Dear colleague,

The diffusion-sphere estimate of the backscatter yield contains one assumption that your molybdenum data could test: after the turn inside the metal, every direction is equally likely. Suppose instead that the turned electrons keep an assumed mean forward cosine of 0.1. The calculated yield of a molybdenum layer thicker than the electron range then falls from 0.421 to 0.349. Here is where the assumption enters, what replaces it, and how two measurements can separate it from the depth of the turn.

THE MODEL AND ITS CONVENTIONS

The beam enters along the inward surface normal. Each electron has a total path length R. It goes straight to depth d, turns there, and follows a second straight path of length R − d. The yield η is the number of beam electrons that leave through the entrance surface, per incident electron. An electron counts however little energy it has left, and secondary electrons are not counted.

The deepest point an electron can reach is d + (R − d) = R. A layer thicker than R therefore loses nothing through its back face, whatever the angular law of the turn, and its thickness drops out of the problem.

Let μ be the cosine between the new direction and the inward normal. Forward motion has μ > 0, and motion back towards the surface has μ < 0. An electron gets out if its second path covers the depth d:

(R − d)(−μ) > d, or μ < −u, with u = d/(R − d).

Up to this point the argument is geometry. To turn the condition into a yield we need p(μ), the probability density of μ after the turn:

η = ∫ p(μ) dμ, from μ = −1 to μ = −u.

This is the step where isotropy enters. Equal probability per solid angle means p = 1/2, and then

η₀ = (1 − u)/2 = (R − 2d)/[2(R − d)], for R > 2d.

The model takes d/R = 40/(7Z), where Z is the atomic number. This gives u = 40/(7Z − 40) and

η₀ = (7Z − 80)/(14Z − 80), for Z > 80/7.

For molybdenum, Z = 42, so d/R = 0.136, u = 0.157 and η₀ = 0.421.

WHY SOME FORWARD MOTION CAN SURVIVE

Picture the turn as n successive deflections, packed into a stretch of path that we treat as having no length. Let each deflection have polar angle θ and a uniformly distributed azimuth φ. A direction with cosine μ becomes one with cosine

μ′ = μ cos θ + √(1 − μ²) sin θ cos φ.

The second term averages to zero over φ. The mean cosine is therefore multiplied by ⟨cos θ⟩ at each deflection. If the deflections are independent and share the same mean cosine m, an electron that starts with μ = 1 ends with

g = ⟨μ⟩ = mⁿ.

For 0 < m < 1 and finite n, g is positive. Isotropy requires g = 0, so this picture reaches it in the limit of many deflections. With an assumed m = 0.9, it takes 22 deflections to bring g below 0.1.

THE FIRST CORRECTION

We now need a density with a prescribed mean cosine g. Among all densities on −1 ≤ μ ≤ 1 with that mean, the one of greatest entropy is exponential:

p(μ) = κ exp(κμ)/(2 sinh κ), with g = coth κ − 1/κ.

I adopt it as the model of the turn. It is positive for every κ and returns to p = 1/2 as κ → 0. For small κ the relation between g and κ reads g = κ/3 + O(κ³), so κ = 3g + O(g³). Expanding the density to second order in g gives

p(μ) = 1/2 + (3g/2)μ + (9g²/4)(μ² − 1/3) + O(g³).

The term linear in g is the first correction to isotropy. Its integral over the escaping directions is

Δη₁ = (3g/2) ∫ μ dμ, from −1 to −u,
Δη₁ = −(3g/4)(1 − u²).

The sign is negative because probability has moved from backward to forward directions. In terms of the atomic number,

Δη₁ = −21gZ(7Z − 80)/[4(7Z − 40)²].

Dividing by η₀ gives a simpler expression:

Δη₁/η₀ = −(3g/2)(1 + u).

At fixed g, the fractional loss thus rises from 3g/2 for a very shallow turn (u → 0) towards 3g as the escape cone closes (u → 1). The threshold Z = 80/7 does not move. It marks u = 1, where no range of escaping directions is left for the density to fill.

HOW LARGE IT IS IN MOLYBDENUM

With the assumed g = 0.1, the first correction is

Δη₁ = −0.0731,

which is a reduction of 17.4 percent of η₀. The corrected yield to this order is 0.348.

We can check the truncation. The quadratic term of the density contributes

Δη₂ = (3g²/4)u(1 − u²) = 0.00115.

Its size relative to the first correction is gu, here 0.0157. The exponential density can also be integrated without expansion:

η = [exp(−κu) − exp(−κ)]/(2 sinh κ).

For g = 0.1 the root of coth κ − 1/κ = g is κ = 0.302, and the yield is 0.349. The first correction therefore accounts for nearly the whole change within this angular model.

You may ask how much depends on my choice of an exponential. Consider adding to any density a term (5a/2)P₂(μ), where P₂(μ) = (3μ² − 1)/2. This leaves both the total probability and the mean cosine unchanged, and raises the mean of P₂ by a. As long as the density stays non-negative, the yield changes by

(5a/4)u(1 − u²).

Compared with the magnitude of Δη₁, this is 5ua/(3g). For molybdenum and a = g the ratio is 0.262. A P₂ term as strong as the forward bias thus has a smaller effect on the yield, because the factor u is small when the turn is shallow.

The linear formula also says how isotropic the turn must be. If you want the first correction to stay below 5 percent of η₀, you need

g < (2/3)(fractional tolerance)/(1 + u) = 0.0288.

With the same assumed m = 0.9 per deflection, that takes 34 deflections.

WHAT A YIELD MEASUREMENT CAN TELL YOU

A single yield cannot distinguish a forward-biased turn from a deeper isotropic one. To see this, solve the isotropic formula for the depth:

d/R = (1 − 2η)/[2(1 − η)].

If the yield is really 0.349 because g = 0.1, this formula returns d/R = 0.232 instead of the 0.136 that went into the model. The inferred depth is too large by a factor of 1.70. The fit would reproduce your yield perfectly and still assign the wrong depth.

Inferring the depth from a single yield is the step illustrated here, with η plotted against d/R for an isotropic turn and for the exponential law at fixed g = 0.1. The horizontal line at η = 0.349 meets the biased curve at d/R = 0.136 and the isotropic curve at d/R = 0.232, so the same yield belongs to two different depths.

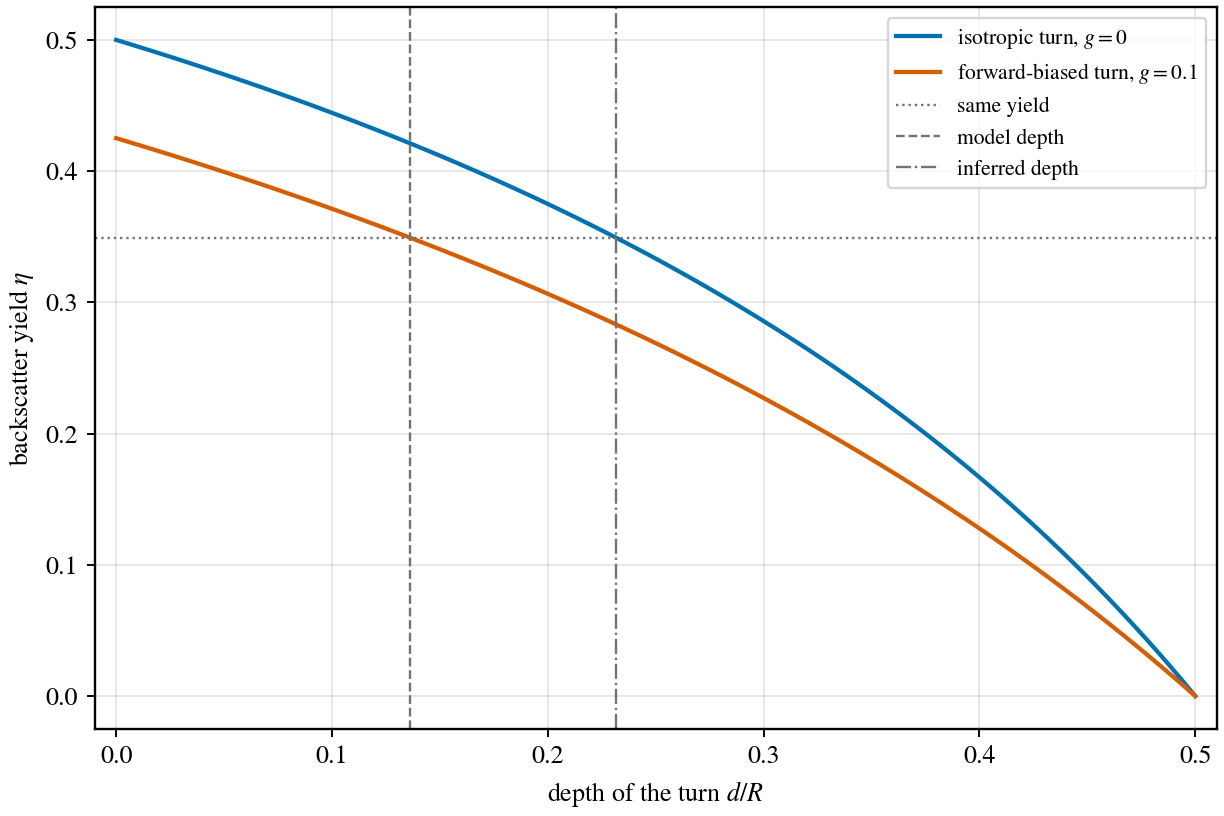

The directions of the emerging electrons break this ambiguity. Let ψ be the angle between an emerging electron and the outward normal, so that μ = −cos ψ. Both path segments are straight, so the direction at the turn is also the direction outside. Inside the escape cone, cos ψ > u, the number of electrons per unit solid angle is proportional to exp(−κ cos ψ). For two angles ψ₁ and ψ₂ inside the cone, the ratio of these numbers is

Q = N(ψ₁)/N(ψ₂) = exp[−κ(cos ψ₁ − cos ψ₂)].

The depth has cancelled. An isotropic turn gives Q = 1 at any depth for which both angles lie in the cone. For ψ₁ = 20° and ψ₂ = 60°, the biased turn with g = 0.1 gives Q = 0.876. Both angles also lie inside the cone of the deeper isotropic turn that mimics the yield, so the two explanations predict different ratios.

This suggests a direct analysis, with two detectors of equal solid angle that count beam electrons of every energy:

1. From the count ratio Q, obtain κ = −ln Q/(cos ψ₁ − cos ψ₂).

2. If κ ≠ 0, obtain the mean forward cosine from g = coth κ − 1/κ. If κ = 0, then g = 0 and the isotropic formula applies.

3. For κ ≠ 0, combine κ with the measured total yield:

u = −(1/κ) ln[exp(−κ) + 2η sinh κ].

4. Convert to the depth of the turn with d/R = u/(1 + u).

Applied to the model values Q = 0.876 and η = 0.349, these steps return g = 0.1 and d/R = 0.136, the values we started from. The premises are normal incidence, a common path length R, one turning depth, straight segments before and after the turn, and the exponential angular law. Within them, the yield and the angular ratio together determine both the depth and the departure from isotropy.

With best regards,
Your colleague in theory